# Pair annihilation A + A → 0 and the role of fluctuations

## 1. The model

Particles occupy an infinite hypercubic lattice of spacing $a$ in $d$ dimensions. Each hops to each neighbouring site at rate $w=D/a^2$. A site holding $N$ particles loses a pair at rate $\kappa N(N-1)$, and we define $\lambda=\kappa a^d$. At $t=0$ the occupations are independent Poisson variables of mean $n_0a^d$. We seek the mean density $n(t)$ at long times.

## 2. From the master equation to an action

On each site define $b^\dagger|N\rangle=|N+1\rangle$ and $b|N\rangle=N|N-1\rangle$, so that $[b,b^\dagger]=1$. Let $|P\rangle$ be the sum of all configurations weighted by their probabilities. The master equation then reads $\partial_t|P\rangle=-H|P\rangle$.

> **Predict.** Which operators give the gain and the loss of probability in a reaction?

The gain is $b^2|N\rangle=N(N-1)|N-2\rangle$, and the loss is $b^{\dagger2}b^2|N\rangle=N(N-1)|N\rangle$. In the same way a hop from $i$ to $j$ adds $w(b_i^\dagger-b_j^\dagger)b_i$ to $H$. Summing over bonds and sites,

$$H=w\sum_{\langle ij\rangle}(b_i^\dagger-b_j^\dagger)(b_i-b_j)+\kappa\sum_i(b_i^{\dagger2}-1)b_i^2 .$$

The initial state is $\prod_i e^{n_0a^d(b_i^\dagger-1)}|0\rangle$. Averages are taken with the bra $\langle0|\prod_i e^{b_i}$, whose overlap with every configuration is 1. On this bra $b_i^\dagger$ acts as 1, so the mean occupation equals the mean of $b_i$.

Slice the time up to a final $t_f$ and insert coherent states between the slices. Since $H$ is normal ordered, $b_i$ becomes $a^d\phi$ and $b_i^\dagger$ becomes $\tilde\phi$, while the overlaps of successive states produce $\tilde\phi\,\partial_t\phi$. In the continuum, with $\phi=0$ before $t=0$, the weight is $e^{-S}$, where

$$S=\int d^dx\,dt\,\big[\tilde\phi(\partial_t-D\nabla^2)\phi+\lambda(\tilde\phi^2-1)\phi^2\big]-\int d^dx\,\big[\phi(t_f)+n_0(\tilde\phi(0)-1)\big].$$

> **Predict.** Which shift of $\tilde\phi$ removes the term at $t_f$?

Put $\tilde\phi=1+\bar\phi$. The integral of $\partial_t\phi$ cancels $\phi(t_f)$, that of $\nabla^2\phi$ vanishes, and $\tilde\phi^2-1=2\bar\phi+\bar\phi^2$. Hence $n=\langle\phi\rangle$, with

$$S=\int d^dx\,dt\,\big[\bar\phi(\partial_t-D\nabla^2)\phi+2\lambda\bar\phi\phi^2+\lambda\bar\phi^2\phi^2\big]-n_0\int d^dx\,\bar\phi(0).\tag{1}$$

## 3. The rate equation and its loop corrections

The uniform saddle point of (1) has $\bar\phi=0$ and $\partial_t\phi=-2\lambda\phi^2$, with $\phi(0)=n_0$. Therefore

$$n_{\rm tree}=\frac{n_0}{1+2\lambda n_0t}\simeq\frac1{2\lambda t}\qquad(\lambda n_0t\gg1).\tag{2}$$

> **Predict.** In which dimensions do the corrections to (2) grow with time?

Substituting $\phi=\chi/\lambda$ turns $S$ into $1/\lambda$ times an action that depends on $\lambda$ and $n_0$ through the product $\lambda n_0$. At fixed $\lambda n_0$, each loop thus brings one factor $\lambda$. As $\lambda$ has the dimension length$^d$/time, its dimensionless form at time $t$ is

$$\lambda\,t^{\epsilon/2}D^{-d/2},\qquad\epsilon=2-d .$$

This grows for $d<2$ and decays for $d>2$, which identifies the critical dimension $d_c=2$.

## 4. Summing the vertex corrections

The quadratic part of (1) gives the propagator $G(k,t)=\theta(t)e^{-Dk^2t}$, with $\theta(0)=0$ from the time slicing. Lines therefore run forward in time. The vertex of weight $-2\lambda$ takes two lines in and sends one out. The vertex of weight $-\lambda$ takes two in and sends two out.

> **Predict.** Can a single incoming line acquire a loop?

It cannot: each vertex needs two incoming lines, and no vertex raises their number. The propagator has no self-energy, so neither $D$ nor the fields are renormalised.

By the same counting, two incoming lines can pass through a chain of two-in, two-out vertices, ending on a vertex of either kind. At zero total momentum each link of the chain is the bubble

$$B(t)=\int\frac{d^dk}{(2\pi)^d}\,e^{-2Dk^2t}=(8\pi Dt)^{-d/2}.$$

For $d<2$ its Laplace transform is

$$\hat B(s)=\int_0^\infty e^{-st}B(t)\,dt=\frac{\Gamma(\epsilon/2)}{(8\pi D)^{d/2}}\,s^{-\epsilon/2}.\tag{3}$$

> **Predict.** What factor does each additional link contribute?

The transform turns time convolutions into products. A link brings the vertex weight $-\lambda$, the bubble $\hat B$, and a factor 2 for the two ways of joining its lines. Both vertices are multiplied by the same geometric series, whose sum, continued beyond $2\lambda\hat B<1$, defines one running coupling:

$$\lambda_R(s)=\lambda\sum_{j=0}^\infty(-2\lambda\hat B)^j=\frac{\lambda}{1+2\lambda\hat B(s)}.\tag{4}$$

The loop parameter of Section 3 is now replaced by $u(s)=\lambda_R(s)\,s^{-\epsilon/2}D^{-d/2}$, taken at $s=1/t$.

## 5. Three regimes

### Below two dimensions

Inserting (3) into (4) gives

$$\frac1u=\frac{D^{d/2}s^{\epsilon/2}}{\lambda}+\frac1{u_*},\qquad u_*=\frac{(8\pi)^{d/2}}{2\,\Gamma(\epsilon/2)},\tag{5}$$

and differentiation gives the flow equation

$$s\frac{du}{ds}=-\frac\epsilon2\,u\left(1-\frac u{u_*}\right).$$

> **Predict.** What remains of $\lambda$ at long times?

It drops out, because $u\to u_*$ as $s\to0$ for every $\lambda>0$. The quantities $\lambda$, $D$, $n_0$ and $t$ form two independent dimensionless groups, so

$$n=(Dt)^{-d/2}f\big(u(1/t),\;n_0(Dt)^{d/2}\big).$$

We take as a premise that $f$ has a finite, nonzero limit $A_d$ as its first argument tends to $u_*$ and its second to infinity, independent of the order of these limits. Then

$$n\simeq A_d\,(Dt)^{-d/2}\qquad(d<2).\tag{6}$$

The amplitude is universal in the sense that it contains neither $\lambda$ nor $n_0$.

### In two dimensions

For $d\ge2$ the integral in (3) diverges at short times. We represent the lattice by starting it at a time $t_0$ of order $a^2/D$. We also take as a premise that the loop corrections, expressed through $\lambda_R(1/t)$, vanish as $u\to0$, uniformly in $n_0$. When $u\to0$, the leading density is then (2) with $\lambda_R(1/t)$ in place of $\lambda$.

> **Predict.** For $d=2$, is the decay faster or slower than $1/t$?

For $st_0\ll1$ the bubble is $\hat B=[\ln(1/st_0)+\text{const}]/(8\pi D)$. By (4), $\lambda_R(1/t)\simeq4\pi D/\ln(t/t_0)$ at long times, so $u=\lambda_R/D\to0$ and

$$n\simeq\frac{1}{2\lambda_R t}\simeq\frac{\ln(t/t_0)}{8\pi Dt}\qquad(d=2).\tag{7}$$

The decay is slower by a logarithm. Rescaling $t_0$ adds a constant to that logarithm and leaves the leading term unchanged.

### Above two dimensions

Now $\hat B(0)=(8\pi D)^{-d/2}\,t_0^{1-d/2}/(d/2-1)$ is finite. The running coupling tends to a constant, $u$ falls as $t^{1-d/2}$, and

$$n\simeq\frac1{2\lambda_{\rm eff}t},\qquad\lambda_{\rm eff}=\frac{\lambda}{1+2\lambda\hat B(0)}\qquad(d>2).\tag{8}$$

This is the rate-equation decay, with an amplitude that depends on $\lambda$ and on the lattice.

## 6. The amplitude in one dimension

For $d=1$ the coupling $u_*$ does not vanish, so the tree result cannot be invoked for $A_1$. Equation (5) shows, however, that $\lambda\to\infty$ also sets $u=u_*$. We may therefore find $A_1$ from annihilation at first contact. On the lattice this is $\kappa\to\infty$, and each occupation $N_i$ is 0 or 1.

> **Predict.** Which property of an interval is unchanged by reactions inside it?

The parity of its particle number is unchanged. Let $\sigma_i=1-2N_i$ and $\Pi_m=\sigma_1\cdots\sigma_m$. Hops across the right end occur at rate $w(N_m+N_{m+1})$, and each changes $\Pi_m$ by $-2\Pi_m$. Since $\sigma_m^2=1$, their contribution to the rate of change is

$$-2w(N_m+N_{m+1})\Pi_m=w(\sigma_m+\sigma_{m+1}-2)\Pi_m=w(\Pi_{m-1}+\Pi_{m+1}-2\Pi_m).$$

By translation invariance the left end contributes equally on average. Thus $E_m=\langle\Pi_m\rangle$ obeys

$$\dot E_m=2w(E_{m+1}+E_{m-1}-2E_m),\qquad E_0=1,\qquad na=\tfrac12(1-E_1).$$

For $n_0a\ll1$ and $wt\gg1$ we pass to the continuous length $\ell=ma$:

$$\partial_tE=2D\,\partial_\ell^2E,\qquad E(0,t)=1,\qquad n=-\tfrac12\,\partial_\ell E\big|_{\ell=0}.$$

A Poisson number of mean $n_0\ell$ has mean parity $E(\ell,0)=e^{-2n_0\ell}$. To meet the boundary condition, extend $1-E$ as an odd function of $\ell$. Then $-\tfrac12\partial_\ell E$ is even, obeys the same diffusion equation, and starts from $n_0e^{-2n_0|\ell|}$. Propagating it with the Gaussian kernel to $\ell=0$ gives

$$n=\int_{-\infty}^{\infty}\frac{e^{-\ell^2/8Dt}}{\sqrt{8\pi Dt}}\;n_0e^{-2n_0|\ell|}\,d\ell=n_0\,e^{z^2}\operatorname{erfc}z,\qquad z=n_0\sqrt{8Dt},\tag{9}$$

where the last step completes the square. For large $z$, $e^{z^2}\operatorname{erfc}z\simeq1/(z\sqrt\pi)$, so $n_0$ cancels:

$$n\simeq(8\pi Dt)^{-1/2},\qquad A_1=(8\pi)^{-1/2}.\tag{10}$$

## 7. Fusion: A + A → A

Let each reaction, still at rate $\kappa N(N-1)$, leave one survivor. The gain operator becomes $b^\dagger b^2$, and the reaction term in $H$ becomes $\kappa(b^{\dagger2}-b^\dagger)b^2$. After the shift, the interaction is $\lambda\bar\phi\phi^2+\lambda\bar\phi^2\phi^2$.

> **Predict.** Which rescaling restores the form (1)?

Take $\phi=2\psi$ and $\bar\phi=\bar\psi/2$. The quadratic term keeps its form, the interaction becomes $2\lambda\bar\psi\psi^2+\lambda\bar\psi^2\psi^2$, and the source becomes $(n_0/2)\bar\psi$. The fusion density is therefore

$$n_{\rm f}(t;n_0)=2\,n(t;n_0/2).$$

For fusion at first contact in one dimension, (9) gives

$$n_{\rm f}=n_0\,e^{t/t_c}\operatorname{erfc}\sqrt{t/t_c},\qquad t_c=\frac1{2Dn_0^2}.\tag{11}$$

For $t\gg t_c$ this tends to $n_\infty=(2\pi Dt)^{-1/2}$, twice the annihilation result (10).

## 8. Illustration: exciton fusion on a chain

Model a one-dimensional semiconductor channel as a chain with an assumed spacing of 0.5 nm and an assumed hopping rate of 10¹² s⁻¹ to each neighbour. Assume that the excitons hop as classical particles, fuse at first contact and have no other decay channel. The numbers below belong to this model.

A pulse creates a Poisson distribution with $n_0$ = 0.04 nm⁻¹, or 0.020 excitons per site. Then $D=wa^2$ = 0.00250 cm²/s and $t_c$ = 1.25 ns. Equation (11) gives:

| $t$ (ns) | $n_{\rm f}$ (nm⁻¹) | $n_\infty$ (nm⁻¹) | $n_{\rm f}/n_\infty$ |
|---|---|---|---|
| 0.1 | 0.0299 | 0.0798 | 0.374 |
| 1 | 0.0183 | 0.0252 | 0.726 |
| 10 | 0.00755 | 0.00798 | 0.947 |
| 100 | 0.00251 | 0.00252 | 0.994 |

> **Predict.** How do the first and last densities change if the pulse creates twice as many excitons?

Doubling $n_0$ divides $t_c$ by 4. By (11), the density at 0.1 ns rises by a factor of 1.56, whereas the density at 100 ns rises by a factor of 1.005. At that later time both pulses leave a density within one per cent of $(2\pi Dt)^{-1/2}$, which is fixed by the diffusion constant and the elapsed time.

How soon does the chain forget the strength of the pulse? The plot shows (11) on logarithmic axes for $n_0$ = 0.04 nm⁻¹ and for twice and half that density, all at $D$ = 0.00250 cm²/s. Each curve starts near its own $n_0$, bends around its own $t_c=1/(2Dn_0^2)$, earlier for a stronger pulse, and approaches the same line $n_\infty$ of slope $-1/2$ from below.

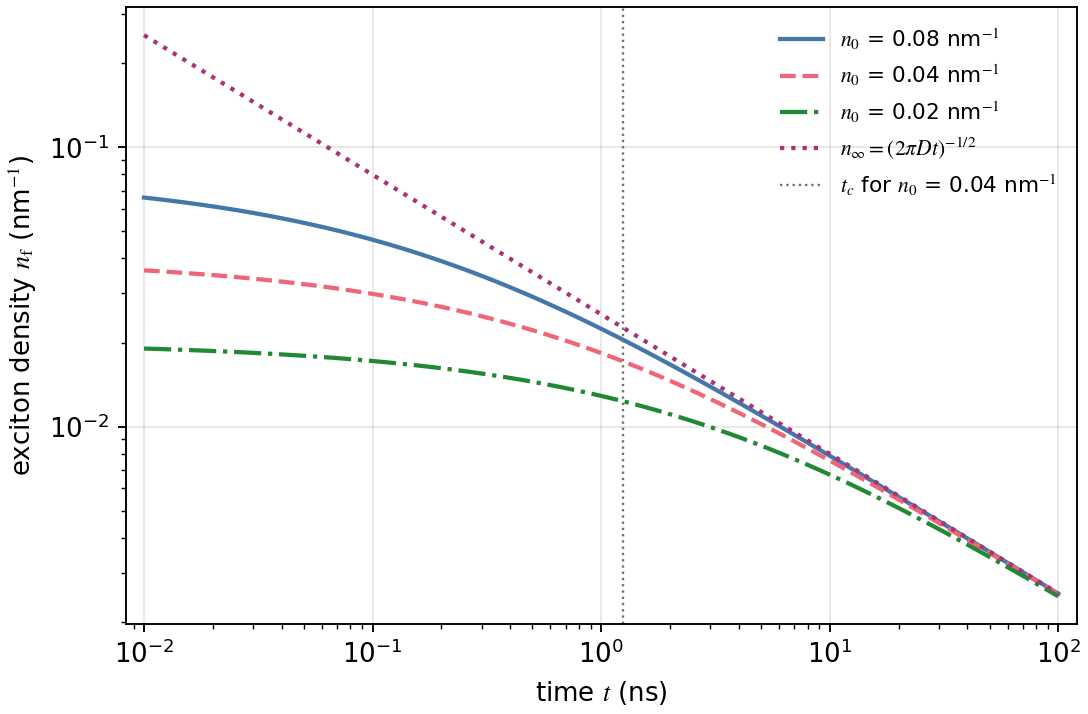

